# Regrowth during the trailing edge and the critical ramp for reset

## Statement

A reset pulse melts part of a phase-change mark. On the trailing edge of the pulse the surrounding crystal grows back into the melt, and what is still liquid at the glass temperature becomes glass. The entry gives the thickness of that glass and the critical ramp, above which some is left.

**Premises and conventions.**

1. The melt is a flat layer between a planar crystal front and a parallel inert wall. The wall neither crystallises nor starts crystals.
2. Time $t=0$ is the moment at which the cooling layer passes the melting temperature $T_m$. Its liquid thickness is then $u_0>0$.
3. The temperature is the same throughout the layer and falls at a constant rate $q>0$,
$$T(t)=T_m-qt,$$
until it reaches the glass temperature $T_g<T_m$. The rate $q$ is a positive number, although $dT/dt$ is negative.
4. The front moves into the melt at a speed $v(T)$ set by the present temperature. The function $v$ is continuous on $[T_g,T_m]$, with $v\ge 0$ there and $v>0$ between the end points.
5. No crystal nucleates inside the melt, and no growth takes place below $T_g$.
6. Crystal, melt and glass have the same constant density, so the melt loses the thickness that the crystal gains.

**Result.** Define the growth integral
$$A=\int_{T_g}^{T_m}v(T)\,dT ,$$
which has the dimension of speed times temperature. The retained glass has the thickness
$$u_g=\max\!\left(0,\;u_0-\frac{A}{q}\right),$$
and the critical ramp is
$$q_c=\frac{A}{u_0}.$$
Reset means $u_g>0$. It succeeds if $q>q_c$ and fails if $q\le q_c$. For a successful reset the thickness can also be written
$$u_g=u_0\left(1-\frac{q_c}{q}\right).$$

Two proofs follow. The first tracks the position of one smooth front. The second counts random attachments of layers and takes the limit of thin layers.

## First derivation: motion of the front

Let $u(t)$ be the liquid thickness. As long as $u>0$, premises 4 and 6 give
$$\frac{du}{dt}=-v\bigl(T(t)\bigr).$$
The temperature falls strictly with time, so it can replace time as the variable. With $dt=-dT/q$,
$$\frac{du}{dT}=\frac{v(T)}{q}.$$
The positive sign says that the liquid is thicker at a higher temperature, that is, earlier on the ramp. Integration from a temperature $T$ up to $T_m$, where $u=u_0$, gives
$$u(T)=u_0-\frac1q\int_T^{T_m}v(T')\,dT' .$$

This expression describes the layer until the front meets the wall. To find out whether that happens, call the right-hand side $w(T)$ and consider it on the whole interval $[T_g,T_m]$. It is continuous, equals $u_0$ at $T_m$, and does not increase on cooling, because $v\ge0$. Its lowest value is therefore
$$w(T_g)=u_0-\frac Aq .$$

**Case $w(T_g)>0$.** Then $w(T)\ge w(T_g)>0$ at every temperature of the ramp. The front does not reach the wall, the equation of motion holds down to $T_g$, and the liquid left there has the thickness $w(T_g)$. By premise 5 this thickness is kept as glass.

**Case $w(T_g)\le0$.** Since $w$ starts at $u_0>0$ and is continuous, it passes through zero at some temperature $T_x$ with $T_g\le T_x<T_m$. There the front meets the wall and the liquid is gone. Because $v\ge0$ on the rest of the ramp, no crystal melts again. The retained thickness is zero.

The two cases together are
$$u_g=\max\!\left(0,\;u_0-\frac Aq\right).$$
Failure is the second case, $u_0-A/q\le0$. Multiplication by the positive quantity $q/u_0$ turns this into $q\le A/u_0=q_c$. This proves the result.

## Second derivation: counting attached layers

**The random process.** Divide the melt into $N$ layers of thickness $d=u_0/N$, which crystallise one after another from the front. In a short time $dt$ the next layer attaches with probability $k\,dt$, independently of the earlier history, where
$$k(t)=\frac{v(T(t))}{d}.$$
The mean advance per unit time is $kd=v$, so $v$ keeps its meaning as the growth speed.

First let the melt be unlimited, and let $X$ be the number of layers attached by time $t$. The probability $p_n$ of $X=n$ gains from $n-1$ and loses to $n+1$:
$$\frac{dp_n}{dt}=k(t)\,(p_{n-1}-p_n),\qquad p_{-1}=0,\qquad p_n(0)=\delta_{n0}.$$

**Solution.** Introduce the generating function $G(s,t)=\sum_{n\ge0}s^np_n(t)$ for $0\le s\le1$. Multiplying the equation by $s^n$ and summing gives
$$\frac{\partial G}{\partial t}=-(1-s)\,k(t)\,G,\qquad G(s,0)=1,$$
and hence
$$G=e^{-(1-s)m},\qquad m(t)=\int_0^tk(t')\,dt'.$$
Expansion in powers of $s$ yields the Poisson distribution $p_n=e^{-m}m^n/n!$.

The ramp ends at $t_g=(T_m-T_g)/q$. At that time
$$m=\frac{1}{d}\int_0^{t_g}v(T_m-qt)\,dt=\frac{A}{qd}.$$
The derivatives of $G$ at $s=1$ are $\langle X\rangle=m$ and $\langle X(X-1)\rangle=m^2$. The variance is therefore
$$\langle (X-m)^2\rangle=m^2+m-m^2=m .$$

**The wall.** The real melt has $N$ layers. Up to the $N$-th attachment it follows the same rules as the unlimited melt, and after it nothing is left to attach. The number of crystallised layers is thus $\min(X,N)$, and the retained thickness is the random quantity
$$U=d\,\bigl[N-\min(X,N)\bigr]=\max(0,\;u_0-dX).$$

**The limit of thin layers.** For any real $a$ and $b$,
$$|\max(0,a)-\max(0,b)|\le|a-b| .$$
Take $a=u_0-dX$ and $b=u_0-dm=u_0-A/q$, and write $u_*=\max(0,u_0-A/q)$. Squaring and averaging gives
$$\langle(U-u_*)^2\rangle\le d^2\langle(X-m)^2\rangle=m\,d^2=\frac{u_0A}{qN}.$$
At fixed $u_0$, $q$ and $v(T)$ the right-hand side tends to zero as $N\to\infty$. The retained thickness therefore converges in mean square to $u_*$, which is the stated $u_g$. It is positive if $q>A/u_0$ and zero if $q\le A/u_0$. This proves the result a second time, without an equation of motion for a sharp front.

**Threshold at finite layer number.** The same process gives the mean thickness left at $q=q_c$, where $m=N$. The Poisson probabilities obey $np_n=Np_{n-1}$, so
$$\frac{\langle U\rangle}{d}=\sum_{n=0}^{N-1}(N-n)p_n
=N\sum_{n=0}^{N-1}p_n-N\sum_{n=0}^{N-2}p_n=Np_{N-1}.$$
With $d=u_0/N$ this becomes
$$\langle U\rangle_{q=q_c}=u_0\,\frac{N^{N-1}e^{-N}}{(N-1)!}.$$
It is positive for finite $N$. By the bound above, with $A/q_c=u_0$, it is no larger than $u_0/\sqrt N$ and vanishes in the limit.

## What each route assumes

Both routes use the flat geometry, the uniform temperature, the constant ramp, the inert wall, the equal densities, and the absence of nucleation and of growth below $T_g$. They differ in what they take the front to be.

| | Motion of the front | Counting of layers |
|---|---|---|
| Nature of growth | A continuous, deterministic advance | Random, irreversible attachment of discrete layers |
| Meaning of $v(T)$ | Speed of the front at each instant | Mean speed, equal to rate times layer thickness |
| Memory | None: the speed follows the present temperature | None: each attachment is independent of the earlier ones |
| Use of $v\ge0$ | Consumed melt does not return | The attachment rate is a valid probability rate |
| Limit taken | None beyond the continuum description | $N\to\infty$ at fixed $u_0$, $q$ and $v(T)$ |
| What is proved | The thickness in a single ramp | Mean-square convergence of the thickness over many ramps |

The first route needs no probability and no layer thickness. The second needs no differentiable front position, and it bounds the scatter between ramps when the layers have a finite thickness.

## Consequences

**Duration of the trailing edge.** Let $\tau=(T_m-T_g)/q$ be the time spent between $T_m$ and $T_g$, and let $\bar v=A/(T_m-T_g)$ be the speed averaged over temperature. Then $A/q=\bar v\tau$, and reset succeeds if and only if
$$\tau<\frac{u_0}{\bar v}.$$
The edge must be shorter than the time in which a front of speed $\bar v$ crosses the melt.

**Ramp for a required thickness.** To retain a thickness $u_r$ with $0<u_r<u_0$, solve $u_r=u_0-A/q$ for the ramp:
$$q=\frac{A}{u_0-u_r}.$$

**Sensitivity to the ramp.** For $q>q_c$, differentiation of $u_g=u_0(1-q_c/q)$ gives $du_g/dq=u_0q_c/q^2$. The relative change of thickness per relative change of ramp is
$$S=\frac{q}{u_g}\frac{du_g}{dq}=\frac{q_c}{q-q_c}.$$
It grows without bound as $q$ approaches $q_c$ from above. It equals one at $q=2q_c$, where half of the melt is retained.

**Ramp that varies with temperature.** Replace premise 3 by $dT/dt=-Q(T)$ with $Q$ continuous and positive. The substitution $dt=-dT/Q(T)$ in the first derivation then gives
$$u_g=\max\!\left(0,\;u_0-\int_{T_g}^{T_m}\frac{v(T)}{Q(T)}\,dT\right).$$
Each temperature interval counts with the weight $v(T)/Q(T)$. Faster cooling saves most glass per kelvin where the crystal grows fastest, if the factor of acceleration and the original ramp are the same everywhere.

**Two fronts.** If the inert wall is replaced by a second crystal front with the same $v(T)$, the liquid thins at twice the speed $v$. The integral $A$ is then replaced by its double, and the critical ramp doubles.

## Application to a growth-dominated model mark

Consider a model mark of the Ag-In-Sb-Te kind. Growth-dominated means here that it recrystallises from its rim, as in premises 1 and 5. Its assumed parameters are a melting temperature of 800 K, a glass temperature of 450 K and a peak growth speed $v_p$ of 3 m/s. The melt thickness is given as 20 nm. The numbers below belong to this model and not to a measured alloy.

The assumed growth law is a parabola that vanishes at both ends of the interval. With $\Delta T=T_m-T_g$ and the reduced undercooling $y=(T_m-T)/\Delta T$,
$$v=4v_p\,y(1-y),\qquad 0\le y\le1 .$$
Its largest value is $v_p$, at $y=1/2$. Since $dT=-\Delta T\,dy$, the growth integral is
$$A=4v_p\Delta T\int_0^1y(1-y)\,dy=\frac{2}{3}\,v_p\Delta T,$$
and the critical ramp follows as
$$q_c=\frac{2v_p\Delta T}{3u_0}.$$

For the model mark $A$ is 700 m K/s and $q_c$ is 3.50 × 10¹⁰ K/s. The crossing time $u_0/\bar v$, which the edge must undercut for reset, is 10 ns. Three faster ramps give the following values.

| Ramp $q$ (K/s) | Edge duration $\tau$ (ns) | Retained glass $u_g$ (nm) | Sensitivity $S$ |
|---|---|---|---|
| 5 × 10¹⁰ | 7 | 6 | 2.33 |
| 10¹¹ | 3.50 | 13 | 0.538 |
| 2 × 10¹¹ | 1.75 | 16.5 | 0.212 |

To retain a required thickness of 15 nm, the ramp has to be $A/(u_0-u_r)$, which is 1.40 × 10¹¹ K/s.

**A ramp that fails.** For $q<q_c$ the melt is consumed at the reduced undercooling $y_x$ at which the regrown thickness equals $u_0$:
$$\frac{4v_p\Delta T}{q}\int_0^{y_x}y(1-y)\,dy=u_0 .$$
The integral is $y_x^2/2-y_x^3/3$. Division by the corresponding condition for $q_c$, whose upper limit is 1, gives
$$3y_x^2-2y_x^3=\frac{q}{q_c}.$$
The left-hand side rises from 0 to 1 on the interval, since its derivative $6y_x(1-y_x)$ is positive inside it. There is thus one solution. At 2 × 10¹⁰ K/s the melt disappears at 608 K, above the glass temperature, and no glass remains.

Integrating the motion of the front from $T_m$ down to $T$ gives the liquid thickness $u(T)$, plotted here at four ramps for the model mark with $u_0$ = 20 nm, $v_p$ = 3 m/s, $T_m$ = 800 K and $T_g$ = 450 K. Cooling runs from right to left: on the slowest ramp the liquid is gone before $T_g$, and at $q_c$ it vanishes just at $T_g$. The two faster ramps reach $T_g$ with 6 nm and 13 nm of liquid, which are kept as glass.

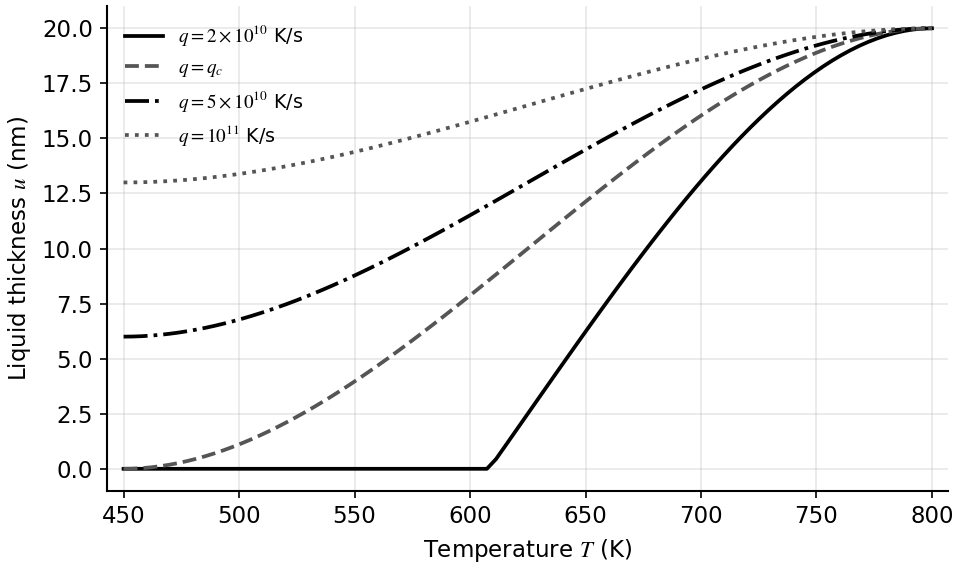

**Where faster cooling helps.** The middle half of the temperature interval, $1/4\le y\le3/4$, contributes a fraction
$$f=\bigl[3y^2-2y^3\bigr]_{1/4}^{3/4}$$
of the growth integral, which is 0.688. Doubling a constant ramp in this middle half multiplies the regrown thickness by $1-f/2$, or 0.656. Doubling it in the two outer quarters instead multiplies the thickness by $(1+f)/2$, or 0.844. Both factors refer to ramps at which some melt survives to $T_g$.

**Scatter from discrete layers.** Let growth proceed through an assumed number of 100 layers, each 0.200 nm thick. At the ramp of 10¹¹ K/s the root-mean-square deviation from $u_g$ is at most $\sqrt{u_0A/(qN)}$, which is 1.18 nm. At the critical ramp the mean retained thickness is 0.797 nm, below the bound $u_0/\sqrt N$ of 2 nm.